# The covariant Bargmann–Michel–Telegdi equation

**Problem.** A classical particle of mass $m$, charge $q$ and gyromagnetic factor $g$ moves in an electromagnetic field.

- (a) Find the general covariant equation for its spin that is linear in the spin and in the field.
- (b) Determine the coefficients of this equation.
- (c) Show that the length of the spin is conserved, and discuss $g=2$.
- (d) Solve the equation for a circular orbit in a uniform magnetic field.
- (e) Evaluate the solution for a model of a positive muon in a storage ring.

## Conventions

We use SI units and the metric $(+,-,-,-)$. Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. The charge $q$ carries its sign. With $\beta=v/c$ and $\gamma=(1-\beta^2)^{-1/2}$, the proper time obeys $dt=\gamma\,d\tau$, and the four-velocity $u=\gamma(c,\mathbf v)$ satisfies $u\cdot u=c^2$.

The field tensor is given in terms of the Cartesian components of $\mathbf E$ and $\mathbf B$ by

$$F^{i0}=-F^{0i}=E_i/c,\qquad F^{ij}=-\epsilon_{ijk}B_k,\qquad \epsilon_{123}=1 .$$

For a four-vector $X=(X^0,\mathbf X)$ we write $FX$ for the four-vector with components $F^{\mu\nu}X_\nu$. Lowering the index reverses the sign of the spatial part, so

$$FX=\left(\frac{\mathbf E\cdot\mathbf X}{c},\;\frac{X^0}{c}\,\mathbf E+\mathbf X\times\mathbf B\right). \tag{1}$$

The antisymmetry of $F^{\mu\nu}$ gives, for any $X$ and $Y$,

$$X\cdot FY=-\,Y\cdot FX,\qquad X\cdot FX=0 . \tag{2}$$

"Rest frame" means the inertial frame in which the particle is at rest at the instant considered. Primes mark quantities in that frame.

## Premises

**P1. Spin vector.** The spin is a four-vector $S$ with rest-frame components $(0,\mathbf s)$, where $\mathbf s$ is the intrinsic angular momentum. Since $u'=(c,\mathbf 0)$ and scalar products are invariant, in every frame

$$S\cdot u=0,\qquad S\cdot S=-\mathbf s^2 . \tag{3}$$

**P2. Lorentz force.** The orbit is governed by

$$\frac{du}{d\tau}=\frac qm\,Fu , \tag{4}$$

with no spin-dependent force and no radiation reaction. By (1), the spatial part of (4) is $d(\gamma m\mathbf v)/dt=q(\mathbf E+\mathbf v\times\mathbf B)$.

**P3. Larmor law.** The particle has the magnetic moment $(gq/2m)\,\mathbf s$, with constant $g$, and no electric dipole moment. In the rest frame the spatial part of $S$ changes at the rate

$$\frac{d\mathbf S'}{d\tau}=\frac{gq}{2m}\,\mathbf s\times\mathbf B' . \tag{5}$$

**P4. Linearity.** The four-vector $dS/d\tau$ is linear in $S$ and linear in $F$. It is built from $S$, $F$, $u$ and the metric, and contains no derivatives of the field.

These premises define the range of validity of the results below.

## (a) The general form

By P4 each term contains one factor $S$, one factor $F$ and any number of factors $u$, with one index left free. Factors $u\cdot u=c^2$ can be absorbed in constant coefficients. The index of $S$ can be placed in three ways.

1. It is contracted with $u$. The term vanishes by (3).
2. It is the free index. The two indices of $F$ are then contracted with each other or with two factors $u$. Both $F^\mu{}_\mu$ and $u\cdot Fu$ vanish by antisymmetry.
3. It is contracted with $F$. The other index of $F$ is either free, which gives $F^{\mu\nu}S_\nu$, or contracted with $u$. In the latter case a further factor $u$ carries the free index, which gives $u^\mu\,(S\cdot Fu)$.

Two terms survive, so

$$\frac{dS}{d\tau}=C_1\,FS+\frac{C_2}{c^2}\,u\,(S\cdot Fu), \tag{6}$$

where $C_1$ and $C_2$ are constants with the dimension of charge divided by mass.

## (b) The coefficients

**Step 1: orthogonality.** The condition $S\cdot u=0$ holds along the whole world line, so its derivative vanishes:

$$u\cdot\frac{dS}{d\tau}+S\cdot\frac{du}{d\tau}=0 . \tag{7}$$

Contract (6) with $u$, and use $u\cdot FS=-S\cdot Fu$ and $u\cdot u=c^2$. The first term of (7) becomes $(C_2-C_1)\,S\cdot Fu$. By (4) the second term is $(q/m)\,S\cdot Fu$. Hence

$$\frac{d}{d\tau}(S\cdot u)=\left(C_2-C_1+\frac qm\right)S\cdot Fu=0 . \tag{8}$$

In the rest frame (1) gives $Fu=(0,\mathbf E')$, so the invariant $S\cdot Fu$ equals $-\mathbf s\cdot\mathbf E'$. This is nonzero for suitable spins and fields, and (8) must hold for all of them. Therefore

$$C_2=C_1-\frac qm .$$

**Step 2: the rest frame.** Here $u$ has no spatial part, so the second term of (6) does not contribute to the spatial components. With $S'=(0,\mathbf s)$, equation (1) gives

$$\frac{d\mathbf S'}{d\tau}=C_1\,\mathbf s\times\mathbf B' .$$

Comparison with (5) fixes $C_1$, and Step 1 then fixes $C_2$:

$$C_1=\frac{gq}{2m},\qquad C_2=\frac qm\left(\frac g2-1\right).$$

**Result.** Inserting these in (6) yields the Bargmann–Michel–Telegdi equation

$$\boxed{\;\frac{dS^\mu}{d\tau}=\frac qm\left[\frac g2\,F^{\mu\nu}S_\nu+\left(\frac g2-1\right)\frac{u^\mu}{c^2}\,\bigl(S_\rho F^{\rho\sigma}u_\sigma\bigr)\right]\;} \tag{9}$$

From here on we write $a=g/2-1$ for the anomaly, so that $g/2=1+a$.

**Uniqueness.** In the rest frame, (7) and (4) determine the time component of the rate without use of P4:

$$c\,\frac{dS'^0}{d\tau}=-\frac qm\,S\cdot Fu=\frac qm\,\mathbf s\cdot\mathbf E' .$$

Equation (9) gives the same value,

$$\frac{dS'^0}{d\tau}=\frac qm\left[(1+a)\,\frac{\mathbf s\cdot\mathbf E'}{c}-a\,\frac{\mathbf s\cdot\mathbf E'}{c}\right]=\frac{q}{mc}\,\mathbf s\cdot\mathbf E' .$$

Together with (5), all four rest-frame components of $dS/d\tau$ are thus prescribed. A four-vector is determined by its components in one frame. Admitting further terms in P4, such as terms with the four-dimensional Levi-Civita tensor, therefore cannot change (9) as long as P1 to P3 hold.

## (c) Conservation laws and the case $g=2$

**The constraint is preserved.** The first equality in (8) uses (4), (6) and $u\cdot u=c^2$, but not $S\cdot u=0$. With the coefficients found above its bracket vanishes. A solution of (9) that is orthogonal to $u$ initially therefore stays orthogonal to $u$.

**The length is conserved.** Contracting (9) with $2S$ gives

$$\frac{d}{d\tau}(S\cdot S)=\frac{2q}{m}\left[(1+a)\,S\cdot FS+\frac{a}{c^2}\,(S\cdot u)(S\cdot Fu)\right]=0 .$$

The first term vanishes by (2) and the second by the constraint. Since $S\cdot S=-\mathbf s^2$, the rest-frame spin keeps its magnitude for every $g$ and every field.

**The case $g=2$.** For $a=0$, equations (9) and (4) read

$$\frac{dS}{d\tau}=\frac qm\,FS,\qquad \frac{du}{d\tau}=\frac qm\,Fu .$$

Spin and velocity obey the same linear equation along the world line. For any two solutions $X$ and $Y$ of this equation, (2) gives

$$\frac{d}{d\tau}(X\cdot Y)=\frac qm\,(Y\cdot FX+X\cdot FY)=0 .$$

The linear map $\Lambda(\tau)$ that carries initial values to later values thus preserves scalar products and is a Lorentz transformation. The same transformation carries both vectors: $u(\tau)=\Lambda(\tau)u(0)$ and $S(\tau)=\Lambda(\tau)S(0)$.

## (d) Circular orbit in a uniform magnetic field

**Orbit.** In the laboratory let $\mathbf E=0$ and $\mathbf B=B\,\mathbf e_z$ with constant $B>0$, and let the velocity be nonzero and perpendicular to $\mathbf B$. Introduce the right-handed triad $\mathbf e_\parallel=\mathbf v/v$, $\mathbf e_\perp=\mathbf e_z\times\mathbf e_\parallel$, $\mathbf e_z$, for which

$$\mathbf e_\parallel\times\mathbf e_z=-\mathbf e_\perp,\qquad \mathbf e_\perp\times\mathbf e_z=\mathbf e_\parallel .$$

The time component of (4) shows that $\gamma$ is constant. With $\omega_0=qB/m$, the spatial part gives

$$\frac{d\mathbf e_\parallel}{d\tau}=-\omega_0\,\mathbf e_\perp,\qquad \frac{d\mathbf e_\perp}{d\tau}=\omega_0\,\mathbf e_\parallel . \tag{10}$$

In laboratory time the velocity rotates with angular velocity $-\omega_c\mathbf e_z$ on a circle of radius $r$, where

$$\omega_c=\frac{qB}{\gamma m},\qquad r=\frac{\beta c}{|\omega_c|} . \tag{11}$$

**Spin.** Choose the rest frame that is reached by a boost along $\mathbf e_\parallel$ without rotation, and write $\mathbf s=s_\parallel\mathbf e_\parallel+s_\perp\mathbf e_\perp+s_z\mathbf e_z$. Boosting $(0,\mathbf s)$ to the laboratory gives

$$S=\bigl(\gamma\beta s_\parallel,\;\gamma s_\parallel\mathbf e_\parallel+s_\perp\mathbf e_\perp+s_z\mathbf e_z\bigr). \tag{12}$$

By (1), the quantities on the right of (9) are

$$FS=B\,\bigl(0,\;s_\perp\mathbf e_\parallel-\gamma s_\parallel\mathbf e_\perp\bigr),\qquad Fu=\bigl(0,\;-\gamma\beta cB\,\mathbf e_\perp\bigr),\qquad S\cdot Fu=\gamma\beta cB\,s_\perp .$$

Differentiate (12) with the help of (10), and let a dot denote $d/d\tau$. The components of (9) along the time axis, $\mathbf e_\parallel$, $\mathbf e_\perp$ and $\mathbf e_z$ are, in this order,

$$\begin{aligned}
\gamma\beta\,\dot s_\parallel&=a\,\omega_0\gamma^2\beta\,s_\perp,\\
\gamma\,\dot s_\parallel+\omega_0 s_\perp&=(1+a)\,\omega_0 s_\perp+a\,\omega_0\gamma^2\beta^2 s_\perp,\\
\dot s_\perp-\gamma\omega_0 s_\parallel&=-(1+a)\,\gamma\omega_0 s_\parallel,\\
\dot s_z&=0 .
\end{aligned}$$

Because $1+\gamma^2\beta^2=\gamma^2$, the first two lines both state that $\dot s_\parallel=a\gamma\omega_0s_\perp$. The third gives $\dot s_\perp=-a\gamma\omega_0s_\parallel$. Passing to laboratory time with $dt=\gamma\,d\tau$ cancels the factor $\gamma$:

$$\frac{ds_\parallel}{dt}=\omega_a s_\perp,\qquad \frac{ds_\perp}{dt}=-\omega_a s_\parallel,\qquad \omega_a=a\,\frac{qB}{m} . \tag{13}$$

For a spin of magnitude $s$ that points along the velocity at $t=0$, the solution is

$$s_\parallel=s\cos\omega_at,\qquad s_\perp=-s\sin\omega_at,\qquad s_z=0 . \tag{14}$$

Relative to the velocity, $\mathbf s$ rotates with angular velocity $-\omega_a\mathbf e_z$, which is independent of the energy. For $a>0$ this rotation has the same sense as that of the velocity, so the spin runs ahead. During one orbital period $T_c=2\pi/|\omega_c|$ it gains the angle

$$\Delta\varphi=2\pi\,\frac{\omega_a}{\omega_c}=2\pi\gamma a . \tag{15}$$

Relative to the laboratory axes, $\mathbf s$ rotates with angular velocity $-\omega_s\mathbf e_z$, where

$$\omega_s=\omega_c+\omega_a=\frac{qB}{m}\left(\frac1\gamma+a\right).$$

For $\gamma\to1$ this becomes the Larmor frequency $gqB/2m$ of (5). For $g=2$ it equals $\omega_c$, and the spin stays aligned with the velocity.

## (e) Numerical illustration

Model the positive muon as a particle of charge $q=+e$ with an assumed rest energy $mc^2$ of 106 MeV and an assumed anomaly $a$ of 0.0012. The results below belong to this model. The particle circulates with a Lorentz factor of 30 perpendicular to a uniform field of 1.45 T, with no electric field, and its spin initially points along its velocity.

Equations (11), (13) and (15) give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Orbital angular frequency in proper time | $\omega_0=eB/m$ | 1.23 × 10⁹ s⁻¹ |
| Orbital angular frequency in the laboratory | $\omega_c=\omega_0/\gamma$ | 4.10 × 10⁷ s⁻¹ |
| Orbit radius | $r=\beta c/\omega_c$ | 7.31 m |
| Orbital period | $T_c=2\pi/\omega_c$ | 1.53 × 10⁻⁷ s |
| Angular frequency of the spin relative to the velocity | $\omega_a=a\,\omega_0$ | 1.48 × 10⁶ s⁻¹ |
| Period of $s_\parallel$ | $T_a=2\pi/\omega_a$ | 4.26 × 10⁻⁶ s |
| Lead of the spin per turn | $\Delta\varphi=2\pi\gamma a$ | 0.226 rad |

After one turn the spin leads the velocity by 13.0°, and by (14) the ratio $s_\parallel/s$ has fallen from 1 to 0.975. The spin next points along the velocity at the time $T_a$, that is, after $T_a/T_c=1/(\gamma a)$ = 27.8 turns.

How does the precession change with the energy of the muon? The plot shows $\omega_c$, $\omega_a$ and $\omega_s=\omega_c+\omega_a$ against $\gamma$ for $B$ = 1.45 T and $a$ = 0.0012: the orbital frequency falls as $1/\gamma$, while $\omega_a$ stays at 1.48 × 10⁶ s⁻¹. The two cross at $\gamma=1/a$ = 833, where the spin gains one full revolution per turn; well below this value $\omega_s$ nearly follows $\omega_c$, and well above it $\omega_s$ levels off toward $\omega_a$.

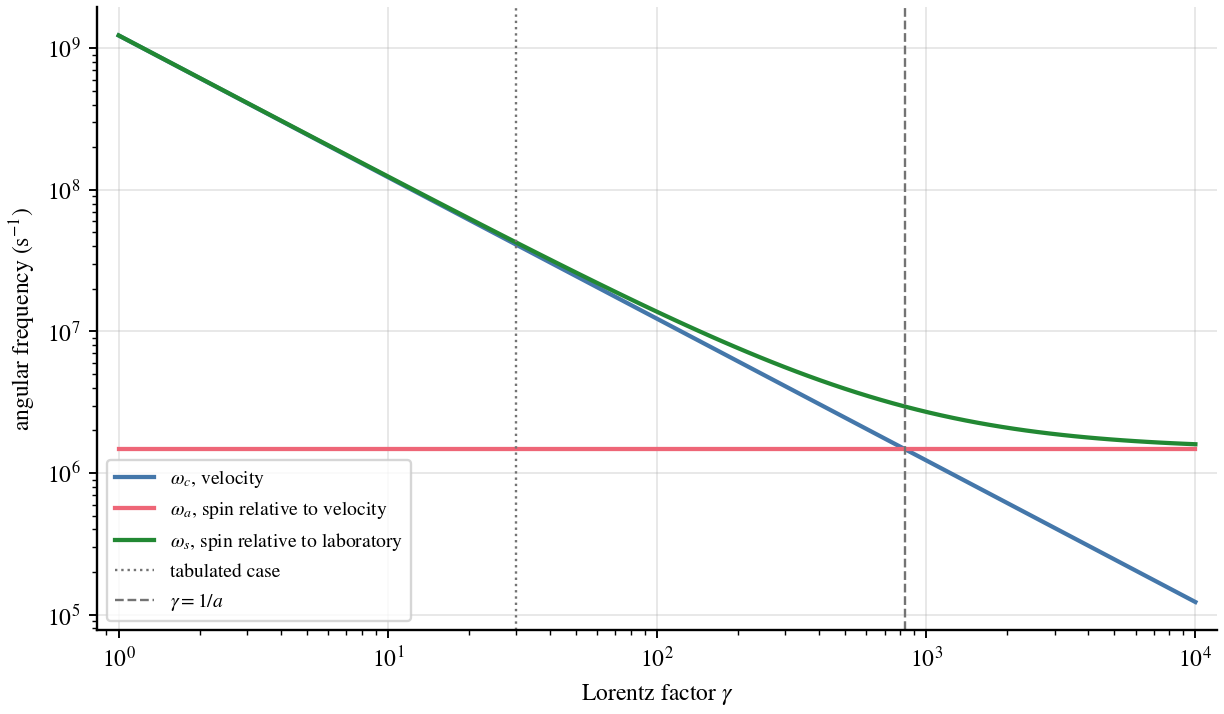

